## Mask arrival rate, etch rate and facet angle from the pyramid coverage of Si$(1\,0\,0)$

Metal particles that settle on Si$(1\,0\,0)$ during etching in KOH are treated here as micromasks, each of which can leave a pyramid standing on the receding surface. Three kinds of reading (the covered fraction of the surface, the number of apexes and the etch depth) determine the arrival rate of the masks, the etch rate and the facet angle. We derive the relations between readings and parameters, invert them, and carry the errors of the readings through the inversion.

### Premises

1. At time $t=0$ the surface is the plane $z=0$, free of masks and laterally unbounded. The open $(1\,0\,0)$ surface, called the floor, recedes at a constant rate $R\equiv R_{100}$ and lies at $z=-Rt$.
2. Masks arrive as a homogeneous Poisson process, at a constant rate $J$ per unit projected area and unit time. Particles that do not stick are not counted in $J$.
3. A mask is a point. It pins the surface where it lands and stays there until the etch ends, so that all caps survive.
4. A mask that lands on the floor shields a square pyramid whose facets make the angle $A$ with the $(1\,0\,0)$ plane. All pyramids have the same orientation, and neither the facets nor the edges between them are etched.

The coverage $\theta$ is the fraction of the projected area that is occupied by facets. The results below hold under these four premises.

### The data

The following readings are made for the exercise and rounded as data are. Eight coupons are etched under identical conditions. On six of them the coverage is read from a field of area $S$ = 1 mm², each with a total standard uncertainty $\sigma_\theta$ = 0.01.

| Etch time $t_i$ (s) | Coverage $\theta_i$ |
|---|---|
| 240 | 0.06 |
| 360 | 0.22 |
| 480 | 0.42 |
| 600 | 0.68 |
| 720 | 0.85 |
| 840 | 0.96 |

On the seventh coupon, etched for $t_c$ = 720 s, all apexes in a field are counted. Their density is $n$ = 3.66 × 10⁶ cm⁻², with a standard uncertainty of 1.0 × 10⁵ cm⁻². On the eighth, etched for $t_d$ = 480 s, the floor lies $d$ = 5.0 ± 0.1 µm below a protected reference area at $z=0$.

The errors of the eight readings are taken to be independent and of zero mean, and the times are taken to be free of error. The problem is to find $J$, $R$ and $A$ with their uncertainties.

### From masks to coverage

Choose lateral axes $x_1,x_2$ along the base edges and write $\|\mathbf r\|=\max(|x_1|,|x_2|)$. A mask that lands on the floor at position $\mathbf r_j$ and time $t_j$ fixes an apex at height $-Rt_j$. Its facets lie on

$$z_j(\mathbf r)=-Rt_j-\|\mathbf r-\mathbf r_j\|\tan A .$$

They meet the floor where $z_j=-Rt$. The base is therefore a square whose half-width grows with the age $s=t-t_j$ of the pyramid as

$$a=vs,\qquad v=R\cot A. \tag{1}$$

The surface at time $t$ is the highest of the floor and the pyramids.

A mask that lands on an existing facet changes nothing, because the facet is already inert. We may nevertheless assign it the same function $z_j$. If it lands within the base of an earlier pyramid $k$, then $\|\mathbf r_j-\mathbf r_k\|\le v(t_j-t_k)$. With $v\tan A=R$, the triangle inequality gives

$$z_k(\mathbf r)\ge -Rt_k-\|\mathbf r-\mathbf r_j\|\tan A-R(t_j-t_k)=z_j(\mathbf r).$$

The fictitious pyramid lies nowhere above the real one. All arrivals can thus be counted, wherever they land, without altering the surface.

A given point belongs to the floor at time $t$ if, for every age $s$ between 0 and $t$, no mask of that age lies in the square of side $2vs$ centred on the point. The number of arrivals that violate this condition is Poisson distributed, with mean

$$\Lambda=J\int_0^t(2vs)^2\,ds=Kt^3,\qquad K=\tfrac43Jv^2. \tag{2}$$

The probability that there is none is $e^{-\Lambda}$, and the mean coverage is

$$\theta(t)=1-\exp\!\left(-\tfrac43\,JR^2\cot^2\!A\;t^3\right). \tag{3}$$

The three parameters enter Eq. (3) through the single combination $K$. Many slowly widening pyramids give the same curve as a few rapidly widening ones, so two further readings are needed.

### The density of apexes

An apex formed on the floor stands above all earlier pyramids at that position, and all later apexes form at lower levels. It therefore remains a local maximum of the surface and can be counted. An arrival at time $t'$ is independent of the earlier arrivals and finds the floor with probability $e^{-Kt'^3}$. Hence

$$n(t)=J\int_0^t e^{-Kt'^3}dt'=Jt\,g(\Lambda),\qquad g(\Lambda)=\int_0^1e^{-\Lambda u^3}du=\frac{\gamma(\tfrac13,\Lambda)}{3\Lambda^{1/3}}, \tag{4}$$

where $\gamma(p,\Lambda)=\int_0^\Lambda q^{p-1}e^{-q}dq$ is the lower incomplete gamma function. Once $K$ is known, the count gives $J$ without reference to $R$ or $A$.

### Fitting the coverage

Each coverage reading yields $\Lambda_i=-\ln(1-\theta_i)$ and an estimate $K_i=\Lambda_i/t_i^3$. Errors are propagated to first order throughout. Since $d\Lambda=d\theta/(1-\theta)$, the standard uncertainty of $K_i$ is

$$\sigma_i=\frac{\sigma_\theta}{(1-\theta_i)\,t_i^3}. \tag{5}$$

Minimising $\chi^2=\sum_i(K_i-K)^2/\sigma_i^2$ gives the weighted mean, and adding the variances of its independent terms gives its uncertainty:

$$K=\frac{\sum_iK_i/\sigma_i^2}{\sum_i1/\sigma_i^2},\qquad \sigma_K=\Big(\sum_i1/\sigma_i^2\Big)^{-1/2}. \tag{6}$$

| $t_i$ (s) | $\Lambda_i$ | $K_i$ (s⁻³) | $\sigma_i$ (s⁻³) | Fitted $\theta$ |
|---|---|---|---|---|
| 240 | 0.062 | 4.48 × 10⁻⁹ | 7.7 × 10⁻¹⁰ | 0.068 |
| 360 | 0.248 | 5.33 × 10⁻⁹ | 2.7 × 10⁻¹⁰ | 0.213 |
| 480 | 0.545 | 4.93 × 10⁻⁹ | 1.6 × 10⁻¹⁰ | 0.433 |
| 600 | 1.139 | 5.28 × 10⁻⁹ | 1.4 × 10⁻¹⁰ | 0.670 |
| 720 | 1.897 | 5.08 × 10⁻⁹ | 1.8 × 10⁻¹⁰ | 0.853 |
| 840 | 3.219 | 5.43 × 10⁻⁹ | 4.2 × 10⁻¹⁰ | 0.952 |

The result is $K$ = 5.13 × 10⁻⁹ s⁻³, with a relative uncertainty $\epsilon_K=\sigma_K/K$ of 1.6 %. The minimum is $\chi^2$ = 4.5. Six readings and one fitted parameter give an expected value of 5, so the data are consistent with the cubic law.

The same data test whether the masks arrive continuously. If instead all of them were present at $t=0$, randomly placed with density $N_0$, the Poisson argument would give $\Lambda=4N_0v^2t^2$. Repeating the fit with $t_i^2$ in place of $t_i^3$ yields $\chi^2$ = 267 for the same five degrees of freedom, which rejects this alternative.

Continuous arrival follows the six readings much more closely than masks all present at $t=0$, as the plot of $\theta=1-e^{-\Lambda}$ against etch time shows for the fitted values $K$ = 5.13 × 10⁻⁹ s⁻³ and $4N_0v^2$ = 2.60 × 10⁻⁶ s⁻². The curve for the quadratic law rises too early and then too slowly. It lies above the first three readings and below the last three, in each case by several times $\sigma_\theta$ = 0.01.

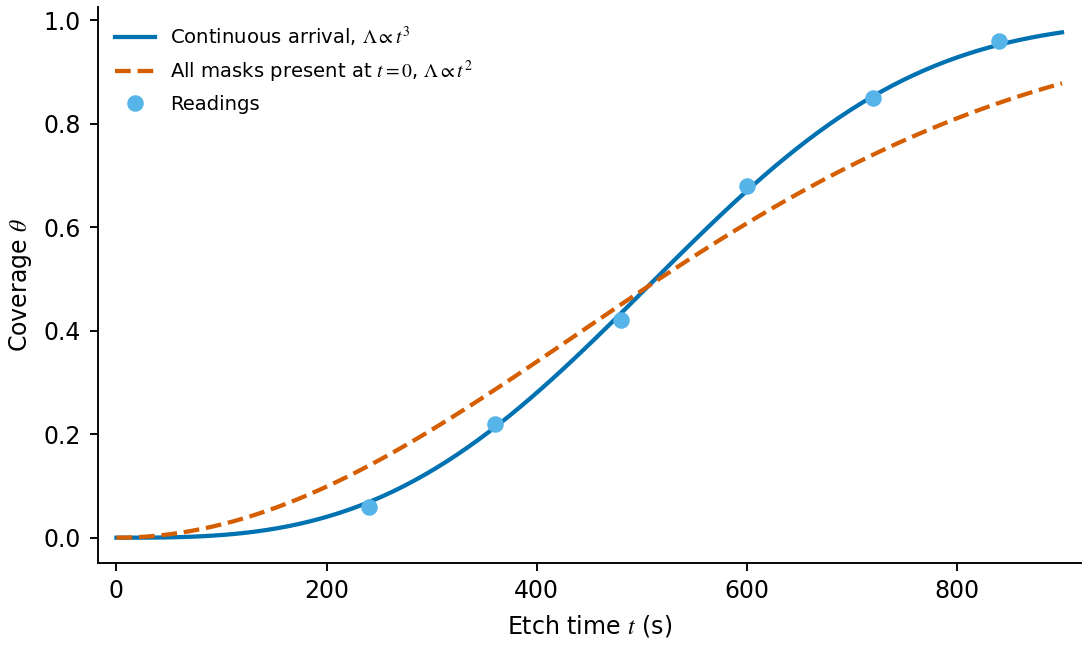

### The parameters

With $\Lambda_c=Kt_c^3$, Eqs. (1), (2) and (4) and the floor depth can be solved in sequence, each step having one positive solution:

$$J=\frac{n}{t_c\,g(\Lambda_c)},\qquad v=\sqrt{\frac{3}{4}\cdot\frac{K}{J}},\qquad R=\frac{d}{t_d},\qquad \tan A=\frac Rv. \tag{7}$$

Here $\Lambda_c$ = 1.92 and $g(\Lambda_c)$ = 0.699. By Eq. (4), the latter is the fraction of the masks arriving up to $t_c$ that landed on the floor. Equation (7) gives $J$ = 7280 cm⁻² s⁻¹, $v$ = 7.27 nm/s, $R$ = 10.4 nm/s and $A$ = 55.1°.

### How the errors carry through

The quantities $K$, $n$ and $d$ come from different coupons and have independent errors. The relative uncertainties of the last two are $\epsilon_n$ = 2.7 % and $\epsilon_d$ = 2.0 %.

An error in $K$ reaches $J$ through $g$. Differentiating the last form in Eq. (4) gives $\Lambda g'=(e^{-\Lambda}-g)/3$, so that

$$\beta\equiv-\frac{d\ln g}{d\ln\Lambda}\bigg|_{\Lambda_c}=\frac13\left(1-\frac{e^{-\Lambda_c}}{g(\Lambda_c)}\right). \tag{8}$$

The integrand of $g$ exceeds $e^{-\Lambda}$ for $u<1$, so that $0<\beta<\tfrac{1}{3}$. For these data $\beta$ = 0.263. The logarithmic differentials of Eq. (7) are

$$\begin{aligned}
\delta\ln J&=\delta\ln n+\beta\,\delta\ln K,\\
\delta\ln v&=\tfrac12(1-\beta)\,\delta\ln K-\tfrac12\,\delta\ln n,\\
\delta\ln\tan A&=\delta\ln d+\tfrac12\,\delta\ln n-\tfrac12(1-\beta)\,\delta\ln K,
\end{aligned} \tag{9}$$

together with $\delta\ln R=\delta\ln d$. On squaring and averaging, the cross terms vanish. The relative uncertainties $\epsilon_J$ of $J$ and $\epsilon_T$ of $\tan A$ obey

$$\epsilon_J^2=\epsilon_n^2+\beta^2\epsilon_K^2,\qquad \epsilon_T^2=\epsilon_d^2+\tfrac14\epsilon_n^2+\tfrac14(1-\beta)^2\epsilon_K^2. \tag{10}$$

Because $d\ln\tan A=dA/(\sin A\cos A)$, the uncertainty of the angle in radians is $\sigma_A=\epsilon_T\sin A\cos A$.

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $J$ (cm⁻² s⁻¹) | 7280 | 200 |
| $R$ (nm/s) | 10.4 | 0.2 |
| $A$ (degrees) | 55.1 | 0.7 |

The count supplies 98 % of the variance of $J$. The largest contribution to the variance of $A$, 64 %, comes from the depth. Better coverage readings would therefore do less for either parameter than a better count does for $J$ and a better depth for $A$.

The estimates of $J$ and $A$ share the errors of $n$ and $K$. Averaging the product of the first and third lines of Eq. (9) gives their correlation coefficient,

$$\rho=\frac{\epsilon_n^2-\beta(1-\beta)\,\epsilon_K^2}{2\,\epsilon_J\,\epsilon_T}, \tag{11}$$

which equals 0.50. It is positive because too high a count raises $J$, and at fixed $K$ this lowers $v$ and steepens the inferred facets.

The angle discriminates between facet families. In a cubic crystal the four planes $(1,\pm1,\pm1)$ make the angle $A_{111}=\arccos(1/\sqrt3)$ = 54.7° with $(1\,0\,0)$, which is within one standard uncertainty of the inferred value. The four $\{1\,1\,0\}$ planes inclined at 45° would also bound a square pyramid, but their angle is more than ten standard uncertainties away.

If $\{1\,1\,1\}$ facets are adopted as a further premise, then $\cot^2A=1/2$ and the count can be dispensed with. Equation (2) gives $J=\tfrac{3}{2}(K/R^2)$ = 7090 cm⁻² s⁻¹, with relative uncertainty $(\epsilon_K^2+4\epsilon_d^2)^{1/2}$ = 4.3 %. This exceeds the 2.8 % obtained with the count, because the depth error enters doubled.

### Choice of etch time and field size

By Eq. (5), a single coverage reading determines $K$ with relative uncertainty $\sigma_\theta e^{\Lambda}/\Lambda$. At fixed $\sigma_\theta$ this is smallest for $\Lambda=1$, where $\theta=1-1/e$ and the uncertainty is $e\,\sigma_\theta$, or 2.7 %. For the present bath the most informative etch time is $K^{-1/3}$ = 580 s.

Part of $\sigma_\theta$ arises because a finite field samples a random pattern. Consider two points separated by $(\xi,\eta)$. For masks of age $s$, the two squares that must be empty overlap in the area $(2vs-|\xi|)_+(2vs-|\eta|)_+$, where $(q)_+=\max(q,0)$. Both points lie on the floor with probability $e^{-2\Lambda+\Lambda_2}$, where

$$\Lambda_2(\xi,\eta)=J\int_0^t(2vs-|\xi|)_+\,(2vs-|\eta|)_+\,ds .$$

The covariance of their states (covered or open) is thus $C=e^{-2\Lambda}(e^{\Lambda_2}-1)\ge0$. Since $0\le\Lambda_2\le\Lambda$, convexity of the exponential gives $e^{\Lambda_2}-1\le(\Lambda_2/\Lambda)(e^\Lambda-1)$, and so $C\le\theta(1-\theta)\Lambda_2/\Lambda$. With $w=2vt$, the largest possible base width,

$$\iint\Lambda_2\,d\xi\,d\eta=J\int_0^t(2vs)^4ds=\tfrac35\,w^2\Lambda .$$

The variance of the coverage of a field is the average of $C$ over all pairs of points in it. As $C$ is non-negative, extending the integral over separations to the whole plane gives an upper bound:

$$\sigma_{\rm field}^2\le\frac1S\iint C\,d\xi\,d\eta\le\frac35\,\theta(1-\theta)\,\frac{w^2}{S}. \tag{12}$$

With the fitted parameters, the largest bound on $\sigma_{\rm field}$ among the six coupons is 0.0032. It is less than half of $\sigma_\theta$, so the stated uncertainty is compatible with the size of the field.

### The usable etch depth

Let $\theta_*$ be the highest coverage that can be tolerated, and put $\Lambda_*=-\ln(1-\theta_*)$. The floor depth at which it is reached is

$$d_*=R\left(\frac{\Lambda_*}{K}\right)^{1/3}=\left(\frac{3R\Lambda_*\tan^2A}{4J}\right)^{1/3}. \tag{13}$$

The first form contains the independent quantities $R$ and $K$, so the relative uncertainty of $d_*$ is $(\epsilon_d^2+\epsilon_K^2/9)^{1/2}$, with no contribution from the count. For $\theta_*$ = 0.05 the data give $d_*$ = 2.24 ± 0.05 µm. By the second form, doubling this depth at the same etch rate and facet angle requires an eightfold reduction in the arrival rate of the masks.